\section*{Question: does gas--solid uniqueness survive when Si and SiC form a solution?}

I hold Si--C--Cl--H in argon at 1500 K and at the standard pressure, $P=P^\circ$. Per mole of Ar, the charge is 0.05 mol SiCl$_4$, 0.05 mol CH$_4$, 1 mol solid Si and $\tfrac12$ mol SiC. My model gas contains Ar, SiCl$_4$, CH$_4$ and HCl, and it is ideal. The candidate solids are Si, C and SiC.

For pure solids I know a theorem: the equilibrium gas amounts are unique, and element potentials $L_e$ exist with $g_s\ge\sum_e a_{es}L_e$, with equality for each solid present. Here $g_s$ is the molar Gibbs energy of solid $s$ and $a_{es}$ counts its atoms of element $e$.

Now I let Si and SiC dissolve in each other as Si$_{2-y}$C$_y$, $0\le y\le1$. May I solve the equilibrium equations for this one phase and call the root the unique equilibrium?

\section*{Answer}

No: a root for one homogeneous solution need not be an equilibrium if the solution has a miscibility gap. The gas amounts are still unique once the solution is allowed to split.

\subsection*{Model and conventions}

All amounts are in moles per mole of Ar. One formula unit of the solution has the Gibbs energy
\begin{equation}
g(y)=2(1-y)g_{\rm Si}+y\,g_{\rm SiC}+RT\,\gamma(y),
\end{equation}
\begin{equation}
\gamma(y)=y\ln y+(1-y)\ln(1-y)+W y(1-y),\qquad W=\Omega/RT,
\end{equation}
with an assumed $\Omega=$ 50 kJ/mol, so $W=$ 4.01. Differentiating the total solution energy with respect to the amounts of its end members, 2Si and SiC, gives their activities
\begin{equation}
a_1=(1-y)e^{Wy^2},\qquad a_2=y\,e^{W(1-y)^2}.
\end{equation}

Let $\xi$ be the extent of SiCl$_4$ + CH$_4$ $\rightleftharpoons$ SiC + 4HCl, with an assumed equilibrium constant $K=$ 0.01. The gas then holds $f-\xi$ of SiCl$_4$, $f-\xi$ of CH$_4$ and $4\xi$ of HCl, where $f=$ 0.05. Its total is $N=1+2f+2\xi$. The solution has $m=1+\xi$ formula units and $y=(\tfrac12+\xi)/(1+\xi)$. Up to a constant,
\begin{equation}
\frac{G}{RT}=2(f-\xi)\ln\frac{f-\xi}{N}+4\xi\ln\frac{4\xi}{N}-\ln N-\xi\ln K+m\gamma(y).
\end{equation}
For graphite I assume $g_{\rm SiC}-g_{\rm Si}-g_{\rm C}=-D$ with $D=$ 60 kJ/mol.

\subsection*{An attempt that is WRONG}

\textbf{Wrong from here to the end of this subsection.} Pure solids add linear terms to $G$. The solution adds $m\,g(y)$, which doubles when its amounts double. Hence $G$ is still convex, and any stationary state is the unique equilibrium. Setting $dG/d\xi=0$ gives
\begin{equation}
a_2\,(4\xi)^4=K(f-\xi)^2N^2 .
\end{equation}
The root is $\xi=$ 0.0147, with $y=$ 0.507. The solution fixes $2L_{\rm Si}=2g_{\rm Si}+RT\ln a_1$ and $L_{\rm Si}+L_{\rm C}=g_{\rm SiC}+RT\ln a_2$. These give $L_{\rm C}-g_{\rm C}=$ −58.3 kJ/mol, so graphite is absent. Wrong conclusion: the equilibrium has one homogeneous solid and 0.0587 mol HCl.

\subsection*{The symptom}

Apply the theorem's inequality to the other two candidates, which are the ends $y=0$ and $y=1$:
\begin{equation}
L_{\rm Si}-g_{\rm Si}=\tfrac12RT\ln a_1,\qquad
L_{\rm Si}+L_{\rm C}-g_{\rm SiC}=RT\ln a_2 .
\end{equation}
The values are 2.02 and 3.68 kJ/mol. Both are positive, so pure Si and pure SiC would each lower $G$ by forming. The claimed equilibrium fails its own test.

\subsection*{The faulty line}

The faulty line is ``Hence $G$ is still convex''. Doubling with the amounts says nothing about curvature in composition, which is
\begin{equation}
\gamma''(y)=\frac{1}{y(1-y)}-2W .
\end{equation}
At the attempted root it equals −4.02. Split the solid into equal halves with compositions $y\pm\delta$. The gas and the element totals stay the same, while $G$ changes by $\tfrac12mRT\gamma''\delta^2<0$ to leading order.

Testing the two ends does not replace this check. At $y=\tfrac12$ both activities are $\tfrac12e^{W/4}$, which is below 1 for $W<4\ln2$, but $\gamma''=4-2W$ is already negative for $W>2$.

\subsection*{The mended derivation}

\textbf{Convexity.} Treat each composition $y$ as a separate pure solid Si$_{2-y}$C$_y$. Its contribution to $G$ is linear in its amount, and a split solution is a set of such solids. At given solid totals, the least solution energy is $m$ times the convex hull of $g$, reached with at most two compositions. The hull is continuous and the element totals bound all amounts, so a minimum of $G$ exists.

The charge permits states with every gas amount positive. Since the slope of $n\ln n$ tends to $-\infty$ as $n\to0^+$, every minimum has positive gas amounts. Change the reactive gas amounts $n_i$ along $v_i$ at fixed $n_{\rm Ar}$. The second derivative of $G_{\rm gas}/RT$ is
\begin{equation}
\sum_i\frac{v_i^2}{n_i}-\frac{(\sum_i v_i)^2}{N}
=\frac1N\left[n_{\rm Ar}\sum_i\frac{v_i^2}{n_i}
+\sum_{i<j}\frac{(n_jv_i-n_iv_j)^2}{n_in_j}\right].
\end{equation}
With $n_{\rm Ar}>0$ this is positive for every $v\ne0$. If two minima had different gas amounts, their average would satisfy the element balances and have a lower $G$, a contradiction. The gas amounts are therefore unique.

\textbf{Phase selection.} The problem is convex with linear balances, so multipliers $L_e$ exist. Pure solids keep their inequality, and the solution must satisfy
\begin{equation}
g(y)\ge(2-y)L_{\rm Si}+yL_{\rm C}\quad\text{for every }y\in[0,1],
\end{equation}
with equality at each composition present. Two minima share the gas and these multipliers, so their solid amounts differ by $d_s$ with $\sum_s a_{es}d_s=0$. If the formulas of all solids meeting equality are linearly independent, every $d_s$ vanishes.

\textbf{Application.} For $W>2$, $\gamma$ has two equal minima, at $y_*$ and $1-y_*$, where
\begin{equation}
\ln\frac{1-y_*}{y_*}=W(1-2y_*),\qquad y_*<\tfrac12 .
\end{equation}
Here $y_*=$ 0.0210. The hull of $\gamma$ between them is the constant $\ln a_*$, with $a_*=(1-y_*)e^{Wy_*^2}=$ 0.981. Both end members have activity $a_*$, so $a_2$ in the mass-action equation becomes $a_*$. Its square root is a quadratic in $\xi$, with the positive solution
\begin{equation}
\xi=\frac{-\sqrt K+\sqrt{K+4\sqrt K\,f(1+2f)\,s}}{2s},\qquad s=16\sqrt{a_*}+2\sqrt K .
\end{equation}
This gives $\xi=$ 0.0157. Graphite stays absent, since $L_{\rm C}-g_{\rm C}=-D+\tfrac12RT\ln a_*<0$. The formulas at $y_*$ and $1-y_*$ are linearly independent, so the balances fix both solid amounts:
\begin{equation}
m_2=\frac{\tfrac12+\xi-y_*(1+\xi)}{1-2y_*},\qquad m_1=1+\xi-m_2 ,
\end{equation}
where $m_1$ has composition $y_*$ and $m_2$ has $1-y_*$.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
mol per mol Ar & wrong & mended\\ \hline
HCl & 0.0587 & 0.0626\\
SiCl$_4$ (and CH$_4$) & 0.0353 & 0.0343\\
Solid at $y=$ 0.507 & 1.01 & 0\\
Solid at $y=$ 0.0210 & 0 & 0.500\\
Solid at $y=$ 0.979 & 0 & 0.516
\end{tabular}
\end{center}

In this model the attempt puts HCl too low by 6.31\% and replaces two solids by one. Its Gibbs energy lies 4.16 kJ per mole of Ar above the minimum.

The homogeneous solid has a minimum of its own at the attempted root, but its whole curve lies above that of the split solid, whose minimum is at a slightly larger $\xi$. The curves show $G/RT$ against the extent $\xi$, up to the same constant, at 1500 K with $f=$ 0.05, $K=$ 0.01 and $\Omega=$ 50 kJ/mol.

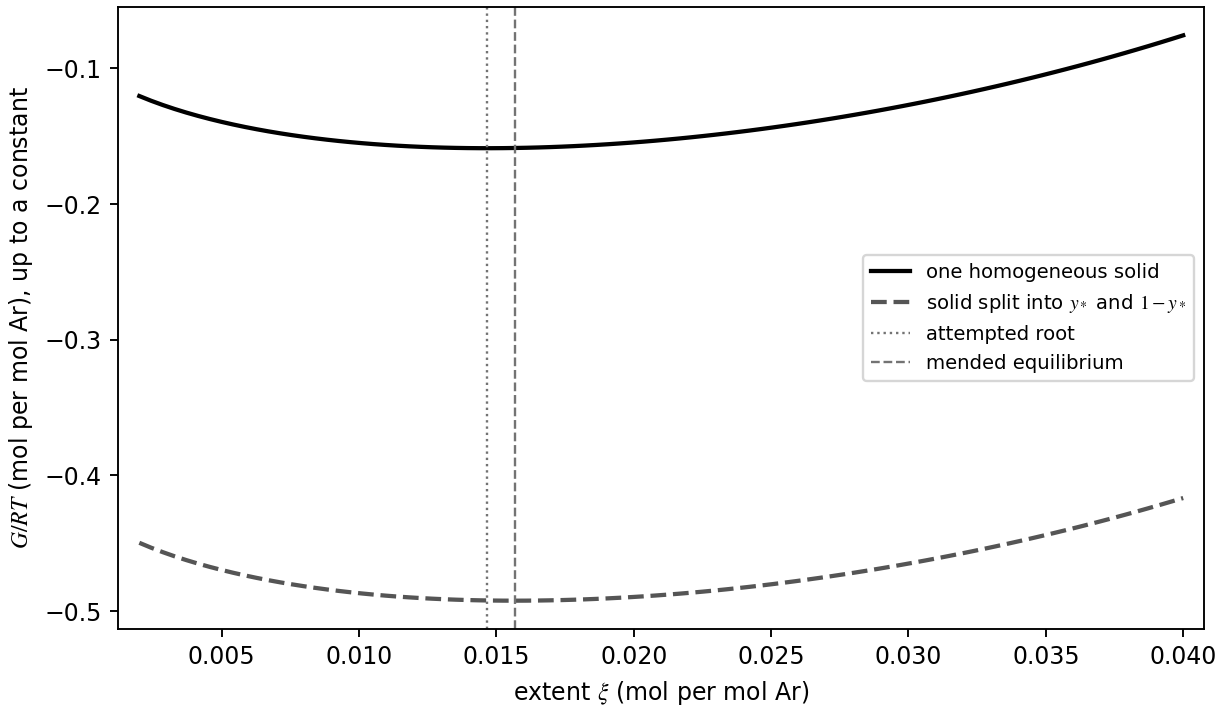

